MULTIPLE-QUANTUM DYNAMICS OF A NEAREST-NEIGHBOUR SPIN CHAIN

1. Premises and conventions

• N ≥ 2 spins 1/2 sit on an open chain, j = 1 … N. I±_j = I_jx ± i I_jy, and I_z = Σ_j I_jz.
• Hamiltonians are in angular-frequency units, so a state evolves as ρ(t) = e^(−iHt) ρ(0) e^(iHt).
• The effective Hamiltonian is the double-quantum one with equal nearest-neighbour couplings D > 0:

H = −(D/2) Σ_{j=1}^{N−1} (I+_j I+_{j+1} + I−_j I−_{j+1}).   (1)

• Couplings beyond nearest neighbours and relaxation are set to zero.
• The initial state is thermal equilibrium in a field along z, to first order in inverse temperature. Its unit-operator part does not evolve. The rest is proportional to I_z, so take ρ(0) = I_z.

Coherence orders. Split ρ(t) = Σ_n ρ_n(t) with [I_z, ρ_n] = n ρ_n. Since ρ is Hermitian, ρ_{−n} = ρ_n†. The intensity of order n is

I_n(t) = Tr(ρ_n ρ_n†) / Tr(I_z²).   (2)

Read-out. Rotate ρ(t) by φ about z, evolve for a time t under −H, then measure I_z. The normalised signal is

S(φ) = Tr[e^(−iφI_z) ρ(t) e^(iφI_z) ρ(t)] / Tr(I_z²) = Σ_n e^(−inφ) I_n(t),

because the rotation multiplies ρ_n by e^(−inφ), and the trace pairs ρ_n with ρ_{−n}. A Fourier transform in φ yields the I_n. At φ = 0 the trace is Tr ρ(t)² = Tr I_z², hence Σ_n I_n = 1.

2. Flip alternate spins

Let V = Π_{j even} e^(−iπ I_jx). At even sites V turns I_jz into −I_jz and exchanges I+_j with I−_j. Odd sites are unchanged.

Each bond in (1) joins one even and one odd site, so

H' = V H V† = −(D/2) Σ_j (I+_j I−_{j+1} + I−_j I+_{j+1}).   (3)

With s_j = (−1)^(j−1), the total I_z becomes

Z = V I_z V† = Σ_j s_j I_jz.   (4)

Traces are unchanged by V. Orders are now read from the commutator with Z: if [Z, X] = nX, then V†XV has order n with respect to I_z.

3. Jordan–Wigner map

Define

c_j = [Π_{l<j} (−2I_lz)] I−_j.

On one site I− and I+ anticommute to 1, and −2I_z anticommutes with both. The string therefore turns commutation between different sites into anticommutation:

{c_j, c†_l} = δ_jl,  {c_j, c_l} = 0.

The strings square to 1, so c†_j c_j = I+_j I−_j = I_jz + 1/2.

For neighbours one string factor remains:

c†_j c_{j+1} = I+_j (−2I_jz) I−_{j+1} = I+_j I−_{j+1}.

The last step holds because I+_j gives zero on spin up, while −2I_jz = 1 on spin down. Equations (3) and (4) become

H' = Σ_lm c†_l h_lm c_m,  h_{j,j+1} = h_{j+1,j} = −D/2, other h_lm = 0,   (5)

Z = Σ_j s_j (c†_j c_j − 1/2).   (6)

H' is quadratic with no interaction term: the fermions are free.

4. Evolution reduces to an N × N matrix

The anticommutators give

[c†_l c_m, c†_p c_q] = δ_mp c†_l c_q − δ_lq c†_p c_m.

Hence for N × N matrices A and B, with c†Ac = Σ_lm c†_l A_lm c_m,

[c†Ac, c†Bc] = c†[A, B]c.

Let S = diag(s_1, …, s_N). The flipped state starts as ρ'(0) = Z = c†Sc − (1/2) tr S. The equation dρ'/dt = −i[H', ρ'] is solved by

ρ'(t) = c†M(t)c − (1/2) tr S,  M(t) = e^(−iht) S e^(iht).

Since h joins sites of opposite s_j, S h S = −h, and so S e^(iht) = e^(−iht) S. Therefore

M(t) = U S,  U = e^(−2iht).   (7)

The two exponentials combine instead of cancelling. This is the origin of the doubled time.

5. Which orders appear

From (6), [Z, c†_l c_m] = (s_l − s_m) c†_l c_m. Each s is ±1, so the order n = s_l − s_m can be 0, +2 or −2:

• l − m even: n = 0.
• l odd, m even: n = +2.
• l even, m odd: n = −2.

By (7), ρ'(t) contains no other terms. All higher orders vanish at every t, although c†_l c_m with distant l and m involves many spins through its string.

6. Intensities as matrix elements

Put E_lm = c†_l c_m − δ_lm/2. Cyclicity gives tr M(t) = tr S, so

ρ'(t) = Σ_lm M_lm E_lm.

These operators are orthogonal:

Tr(E_lm E†_pq) = 2^(N−2) δ_lp δ_mq.   (8)

Proof. For l ≠ m, E_lm fills site l and empties site m. E†_pq restores the original occupations if and only if p = l and q = m, and then the trace is Tr[c†_l c_l (1 − c†_m c_m)] = 2^N/4. For l = m and p = q, the trace is Tr[(c†_l c_l − 1/2)(c†_p c_p − 1/2)], which is 2^N/4 for p = l and 0 otherwise. A diagonal with an off-diagonal operator gives 0, since occupations change.

Also Tr(I_z²) = N 2^(N−2), and |M_lm| = |U_lm| because |s_m| = 1. So (2) becomes

I_n(t) = (1/N) Σ_{s_l − s_m = n} |U_lm|².   (9)

As h is real and symmetric, U is symmetric. Exchanging l and m in (9) gives I_{+2} = I_{−2}.

7. Closing the sum

Two linear relations determine the intensities. Unitarity of U gives

I_0 + I_{+2} + I_{−2} = 1.

The product s_l s_m is +1 for order 0 and −1 for orders ±2. Hence

I_0 − I_{+2} − I_{−2} = (1/N) Σ_lm s_l s_m |U_lm|² = (1/N) tr(S U S U†).

From S h S = −h follows S U S = U†. The right side is thus (1/N) tr(U†U†) = (1/N) tr e^(4iht).

Spectrum of h. Try v_j = sin(jk). Inside the chain

−(D/2)[sin((j−1)k) + sin((j+1)k)] = −D cos k sin(jk).

The open ends require v_0 = v_{N+1} = 0, met by

k_n = πn/(N+1),  n = 1 … N.

The N values −D cos k_n are distinct, so they form the whole spectrum. It is symmetric about zero, since k → π − k reverses the sign of cos k. The imaginary part of the trace cancels. Define

g_N(z) = (1/N) Σ_{n=1}^N cos(z cos k_n),  z = 4Dt.   (10)

The two relations then give, for every N ≥ 2,

I_0(t) = 1/2 + g_N(4Dt)/2,
I_{+2}(t) = I_{−2}(t) = 1/4 − g_N(4Dt)/4.   (11)

Check with N = 2: cos k_n = ±1/2, so I_0 = cos²(Dt). Directly, H couples ↑↑ and ↓↓ with matrix element −D/2, and the I_z part of ρ(t) is I_z cos(Dt), which gives the same I_0.

8. Infinite chain and end corrections

At fixed t, let N → ∞. The sum (10) is a Riemann sum with spacing π/(N+1):

g_N(z) → (1/π) ∫_0^π cos(z cos k) dk = J_0(z).

Hence

I_0 = 1/2 + J_0(4Dt)/2,  I_{±2} = 1/4 − J_0(4Dt)/4.   (12)

For finite N use the Jacobi–Anger series

cos(z cos k) = J_0(z) + 2 Σ_{m≥1} (−1)^m J_{2m}(z) cos(2mk).

Sum it over the 2(N+1) points k = πn/(N+1), n = 0 … 2N+1. The cosine terms vanish unless m = r(N+1) with r = 1, 2, …. On the left, k = 0 and k = π contribute cos z each, and the remaining points give each term of (10) twice. Therefore

g_N(z) = (1/N) { (N+1)[J_0(z) + 2 Σ_{r≥1} (−1)^(r(N+1)) J_{2r(N+1)}(z)] − cos z }.   (13)

Since |J_ν(z)| ≤ (z/2)^ν/ν! for integer ν ≥ 0 and z ≥ 0, the r-sum tends to zero as N → ∞ at fixed z. What remains of the difference from J_0(z) is the end term [J_0(z) − cos z]/N.

Short times. Expand (10) to second order and use Σ_n cos²k_n = tr h²/D² = (N−1)/2:

I_{±2} = [(N−1)/N] D²t² + O(t⁴).

The factor (N−1)/N is the number of bonds per spin.

Long times. For N → ∞ taken first, J_0 → 0 gives I_0 → 1/2 and I_{±2} → 1/4. For finite N, each cosine in (10) with cos k_n ≠ 0 averages to zero over unlimited time. The value k_n = π/2 occurs for odd N and contributes 1. The time average of I_0 is therefore 1/2 for even N and 1/2 + 1/(2N) for odd N.

9. Illustration: chains of 2 to 20 spins cut by vacancies

Model. Each site of a long row is vacant with an assumed probability v = 0.1, independently of the others. Coupling across a vacancy is set to zero. With q = 1 − v, a run of N spins bounded by two vacancies begins at a given site with probability v²q^N. The sample contains the runs with 2 ≤ N ≤ 20 in these proportions.

Averaging. The runs evolve independently, and ρ(t) is the sum of their contributions. Each contribution is traceless, so cross terms between different runs vanish in (2). The intensities of the runs are thus averaged with weight equal to the number of spins, N q^N:

ḡ(z) = Σ_{N=2}^{20} N q^N g_N(z) / Σ_{N=2}^{20} N q^N.   (14)

The sample obeys (11) with ḡ in place of g_N.

Numbers. Take an assumed coupling D = 10⁴ s⁻¹ and t = 0.15 ms. Then z = 4Dt = 6, and (10), (11), (12) and (14) give:

Chain: I_0; I_{+2} = I_{−2}
N = 2: 0.0050; 0.4975
N = 3: 0.5158; 0.2421
N = 5: 0.4950; 0.2525
N = 10: 0.5348; 0.2326
N = 20: 0.5551; 0.2225
N → ∞: 0.5753; 0.2123
Vacancy-cut sample: 0.5169; 0.2416

For N = 20, I_0 differs from its infinite-chain value by −0.0202. The end term [J_0(z) − cos z]/(2N) gives −0.0202. At this time the vacancy-cut sample has a smaller I_0, and hence larger I_{±2}, than the infinite chain.

In the chain of 5 spins I_0 revives almost to its initial value of 1, whereas in the infinite chain it oscillates about 1/2 with falling amplitude. The figure shows I_0 against the evolution time t for N = 5, N = 20 and N → ∞, at fixed D = 10⁴ s⁻¹. Over the times shown, the curve for N = 20 stays close to that of the infinite chain.

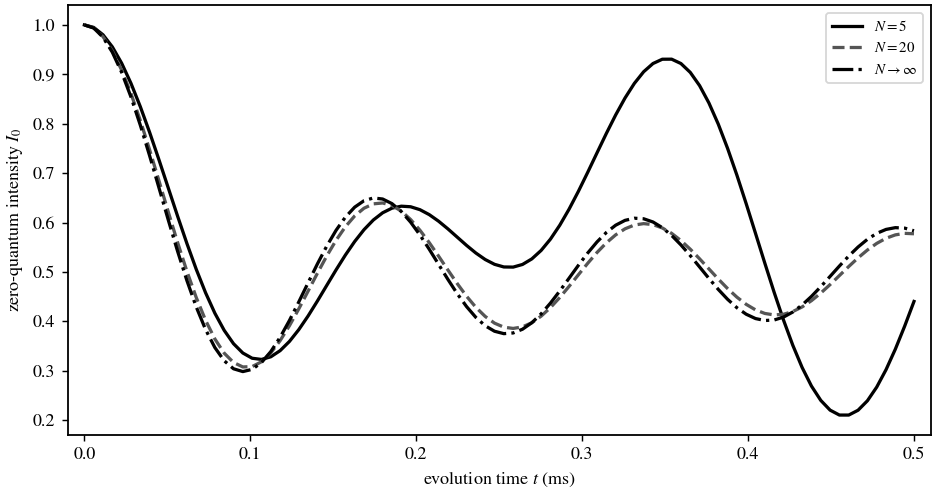

